# Double layer in an electronegative presheath: limits and scaling

## Model and dimensionless groups

A double layer is a potential step joining two neutral, field-free plasmas. We take it planar, stationary and monotonic, with no collisions or ionization inside. Temperatures are in volts. Electrons at $T_e$ and negative ions at $T_-<T_e$ follow Boltzmann distributions, and all ions are singly charged. Cold positive ions of mass $M$ enter with speed $u_1$ and fall through a drop $\Delta V$. Upstream the potential is $V=0$ and the negative species have densities $n_e$ and $n_-$.

The nine quantities $n_e,n_-,T_e,T_-,M,u_1,\Delta V,e,\varepsilon_0$ involve four independent dimensions, so they form five groups:

$$\alpha=\frac{n_-}{n_e},\qquad \gamma=\frac{T_e}{T_-},\qquad w=\frac{Mu_1^2}{2eT_e},\qquad \Phi=\frac{\Delta V}{T_e},\qquad n_e\lambda_D^3,$$

where $\lambda_D=\sqrt{\varepsilon_0T_e/(en_e)}$. Put $\phi=-V/T_e$ and $\xi=x/\lambda_D$. With ion flux and energy conserved, Poisson's equation becomes

$$\frac{d^2\phi}{d\xi^2}=\rho(\phi)=\frac{1+\alpha}{\sqrt{1+\phi/w}}-N(\phi),\qquad N=e^{-\phi}+\alpha e^{-\gamma\phi}.\tag{1}$$

The fifth group is absent. At fixed $\alpha$, $\gamma$ and $w$, the drop therefore scales as $T_e$, speeds as $\sqrt{T_e/M}$ and the width as $\sqrt{T_e/n_e}$.

## Jump conditions

One integration gives $\tfrac12(d\phi/d\xi)^2=S(\phi)=\int_0^\phi\rho\,d\phi'$. Downstream neutrality, $\rho(\Phi)=0$, and zero field, $S(\Phi)=0$, read

$$e^{-\Phi}+\alpha e^{-\gamma\Phi}=\frac{1+\alpha}{\sqrt{1+\Phi/w}},\tag{2}$$

$$1-e^{-\Phi}+\frac{\alpha}{\gamma}\left(1-e^{-\gamma\Phi}\right)=2w(1+\alpha)\left[\sqrt{1+\Phi/w}-1\right].\tag{3}$$

By (2), the ratio of exit to entry speed is $r=(1+\alpha)/N(\Phi)$, and $w=\Phi/(r^2-1)$. Eliminating $w$ from (3) leaves

$$\left[1-e^{-\Phi}+\frac{\alpha}{\gamma}\left(1-e^{-\gamma\Phi}\right)\right]\left[\frac1{1+\alpha}+\frac1{N(\Phi)}\right]=2\Phi.\tag{4}$$

At given $\gamma$ the solutions form a one-parameter family: choosing $\alpha$ constrains both $\Phi$ and $w$.

## Which solutions are layers

A profile requires $S>0$ for $0<\phi<\Phi$. Let primes denote $d/d\phi$ and define $\mu=-N'/N$. It obeys $\mu'=(\mu-1)(\mu-\gamma)<0$ and has the upstream value $m=(1+\alpha\gamma)/(1+\alpha)$.

The zeros of $\rho$ are those of $L=\ln[(w+\phi)N^2/(w(1+\alpha)^2)]$. Differentiation gives

$$L'=\frac{\mu h}{w+\phi},\qquad h=\frac1\mu-2(w+\phi),\qquad h'=-\frac{P(\mu)}{\mu^2},$$

with $P(\mu)=3\mu^2-(\gamma+1)\mu+\gamma$. The roots of $P$ are

$$m_\pm=\frac{\gamma+1\pm D}{6},\qquad D=\sqrt{\gamma^2-10\gamma+1}.$$

**Thresholds.** A layer has zeros of $\rho$ at $0$, at $\Phi$ and, since $S(0)=S(\Phi)$, in between. By Rolle's theorem $h$ vanishes twice inside, so $P$ must change sign there. This needs $D^2>0$ and $m>m_-$:

$$\gamma>\gamma_c=5+2\sqrt6,\qquad \alpha>\alpha_-=\frac{m_--1}{\gamma-m_-}.$$

**Entry speed.** Write $\rho_k$ for the $k$th derivative of $\rho$ at $\phi=0$. Positive $S$ requires $\rho_1=(1+\alpha)[m-1/(2w)]\ge0$, which is the Bohm condition

$$w\ge w_B=\frac1{2m}.$$

For a solution of (2) and (3) this is also sufficient. Rolle's theorem allows $\rho$ at most four zeros on $\phi>-w$, counted with multiplicity. Because $\rho\to+\infty$ as $\phi\to-w$, the Bohm condition places the fourth at or below $0$. Inside the layer $\rho$ then changes sign once, from positive to negative, and $S>0$.

If the presheath delivers ions at the Bohm speed, $w=w_B$ is a third equation. It selects the *sonic layer*, with values $\alpha_s$ and $\Phi_s$ set by $\gamma$.

## Weak layers

Let $\Phi\to0$ at fixed $\gamma>\gamma_c$. To fourth order, an $S$ with double zeros at both ends is $\rho_3\phi^2(\Phi-\phi)^2/24$. Matching powers gives $\rho_1=\rho_3\Phi^2/12$ and $\rho_2=-\rho_3\Phi/2$. Thus $w-w_B$ is of second order, and we may set $w=w_B$ in the higher derivatives:

$$\frac{\rho_2}{1+\alpha}=P(m),\qquad \frac{\rho_3}{1+\alpha}=2m^2(\gamma+1-6m)-(\gamma+1+m)P(m).$$

Vanishing $\rho_2$ requires $m\to m_\pm$, where $\rho_3=\mp2(1+\alpha)m^2D$. Positive $S$ selects $m_-$. There $P\simeq-D(m-m_-)$, so

$$\Phi\simeq\frac{m-m_-}{m_-^2}\simeq\frac{(\gamma-1)(\alpha-\alpha_-)}{(1+\gamma\alpha_-)^2},\qquad \frac{w}{w_B}\simeq1+\frac{m_-D}{6}\Phi^2.\tag{5}$$

The profile is $\phi=\Phi/(1+e^{-\kappa\xi})$ with $\kappa=\Phi\sqrt{\rho_3/12}$, so the width diverges as $1/\Phi$.

## Temperature ratio near threshold

As $D\to0$, $\rho_3$ vanishes too and the next term is needed. Take $\delta=m-(\gamma+1)/6$ of order $D$. Then $P=3\delta^2-D^2/12$, $m^2\simeq\gamma_c/3$ and $\rho_4\simeq24(1+\alpha)m^4$. For sonic entry,

$$\frac{S}{1+\alpha}\simeq\frac{P}{6}\phi^3-\frac{m^2\delta}{2}\phi^4+\frac{m^4}{5}\phi^5.$$

A double zero at $\Phi$ requires $\Phi=5\delta/(4m^2)$ and $P=15\delta^2/8$, hence $\delta=\sqrt{2/27}\,D$. With $D^2\simeq4\sqrt6\,(\gamma-\gamma_c)$,

$$\Phi_s\simeq\frac5{\gamma_c}\left(\frac{\gamma-\gamma_c}{\sqrt6}\right)^{1/2}.\tag{6}$$

The sonic drop opens as a square root at $\gamma_c$ = 9.90.

## Large temperature ratio

### Electronegativity of order $\gamma^{-2}$

Hold $y=\gamma\Phi$ and $a=\gamma^2\alpha$ fixed as $\gamma\to\infty$. The terms of order $\gamma^{-3}$ in (4) give

$$a=\frac{y^3}{3\left[y(1+e^{-y})-2(1-e^{-y})\right]}.$$

For small $y$, $a\simeq2+y$, which is (5) with $\alpha_-\simeq2/\gamma^2$. For large $y$, $y\simeq\sqrt{3a}-1$. We place the crossover from linear to square-root growth at $y=1$, where the drop equals $T_-$. There $a$ = 3.22.

### Intermediate range, $\gamma^{-2}\ll\alpha\ll1$

For $\gamma\Phi\gg1$ we drop $e^{-\gamma\Phi}$, and (4) becomes

$$1-e^{-\Phi}+\frac\alpha\gamma=\frac{2\Phi}{e^{\Phi}+1/(1+\alpha)}.\tag{7}$$

Expanding for small $\alpha$ and $\Phi$ gives $\Phi^2\simeq3\alpha[1-\Phi/2-2/(\gamma\Phi)]$. One iteration yields

$$\Phi\simeq\sqrt{3\alpha}-\frac{3\alpha}{4}-\frac1\gamma.\tag{8}$$

### Saturation, $1\ll\alpha\ll\gamma$

Now (7) reads $1-(1+2\Phi)e^{-\Phi}\simeq-2\Phi e^{-2\Phi}/\alpha-\alpha/\gamma$. The left side vanishes at the positive root of $e^\Phi=1+2\Phi$, namely $\Phi_\infty$ = 1.256, with slope $s=(2\Phi_\infty-1)e^{-\Phi_\infty}$. Defining $c=\sqrt{2\Phi_\infty}\,e^{-\Phi_\infty}$, we obtain

$$\Phi\simeq\Phi_\infty-\frac1s\left(\frac{c^2}{\alpha}+\frac\alpha\gamma\right),\tag{9}$$

with $s$ = 0.431 and $c$ = 0.451. The leading terms of (8) and (9) cross at $\alpha=\Phi_\infty^2/3$ = 0.526.

### Sonic end

In the saturated range $w\simeq c^2/(2\alpha^2)$ and $w_B\simeq1/(2\gamma)$. The Bohm condition therefore ends the branch at $\alpha\simeq c\sqrt\gamma$, where the two corrections in (9) are equal.

For the next order, write (2) at $w=w_B$ as $(1+\alpha)^2e^{2\Phi}=1+2m\Phi$, with $m\simeq\gamma(1-1/\alpha)$. This gives $1+\alpha\simeq\sqrt{2\gamma\Phi}\,e^{-\Phi}-\tfrac12$. Inserting (9),

$$\Phi_s\simeq\Phi_\infty-\frac{2c}{s\sqrt\gamma},\qquad \alpha_s\simeq c\sqrt\gamma+2e^{-\Phi_\infty}-\frac32.\tag{10}$$

The threshold law (6) reaches $\Phi_\infty$ at $\gamma=\gamma_c+\sqrt6\,\gamma_c^2\Phi_\infty^2/25$ = 25.1, which marks the crossover in $\gamma$.

## Numbers for a model SF₆ plasma

At $\gamma$ = 30 the branch starts at $\alpha_-$ = 0.00279 and passes $\gamma\Phi=1$ at $\alpha$ = 0.00444. It reaches the Bohm speed at $\alpha_s$ = 1.41, for which (10) gives 1.54. Since $\alpha_s<2$, the branch ends before $\alpha\gg1$ is reached.

The branch follows the weak-layer form (5) up to about $\gamma\Phi=1$, then runs close to (8) and rises steeply to its sonic end at $\Phi_s$ = 0.839. The figure shows this by plotting the $\alpha$ that (4) requires for a given drop $\Phi$ at $\gamma$ = 30, together with (5), (8) and (9) solved for $\alpha$. At this temperature ratio the saturation form (9) is only a rough guide, even near the sonic end.

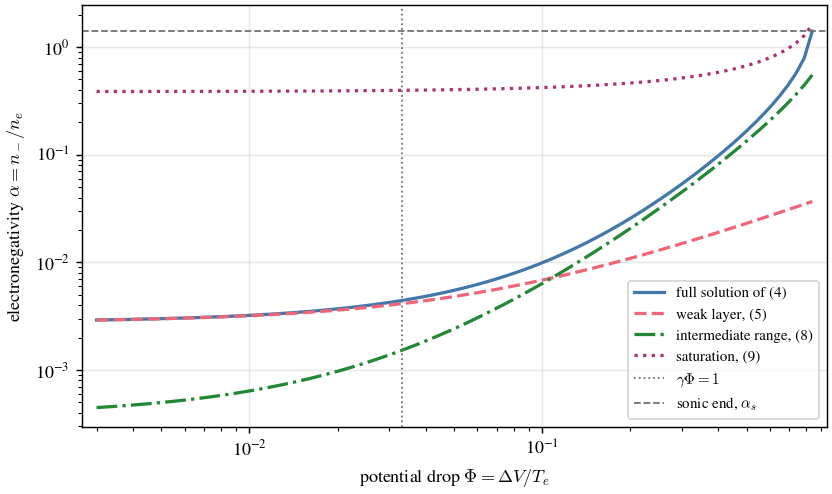

The table lists numerical roots of (4) beside the limiting forms.

| $\alpha$ | $\Phi$ | $w/w_B$ | $r$ | Limiting form for $\Phi$ |
|---|---|---|---|---|
| 0.003 | 0.00495 | 1.0001 | 1.01 | 0.00510, from (5) |
| 0.004 | 0.0256 | 1.0030 | 1.03 | 0.0298, from (5) |
| 0.05 | 0.290 | 1.42 | 1.40 | 0.316, from (8) |
| 0.2 | 0.537 | 1.95 | 2.05 | 0.591, from (8) |
| 1 | 0.815 | 1.30 | 4.52 | 0.706, from (9) |
| 1.41 | 0.839 | 1 | 5.58 | 0.874, from (10) |

At $\alpha$ = 1, equation (4) has a second root, $\Phi$ = 0.0732. It has $w/w_B$ = 0.842, violates the Bohm condition and is not a layer.

For dimensional values, assume $T_e$ = 3 V, $n_e$ = 10¹⁶ m⁻³ and a single positive species, SF₅⁺, of mass 127 amu. Then $T_-$ = 0.100 V and $\lambda_D$ = 0.129 mm.

The sonic layer of this model has $w$ = 0.0278 and a drop of 2.52 V. Ions enter at 356 m/s and leave at 1990 m/s, which is 1.32 times the downstream Bohm speed $\sqrt{eT_e/(M\mu(\Phi))}$. The electronegativity falls to $\alpha_se^{-(\gamma-1)\Phi_s}$ = 3.81 × 10⁻¹¹. The width $\lambda_D\int d\phi/\sqrt{2S}$, taken from $\Phi_s/10$ to $9\Phi_s/10$, is 5.57 Debye lengths, or 0.717 mm.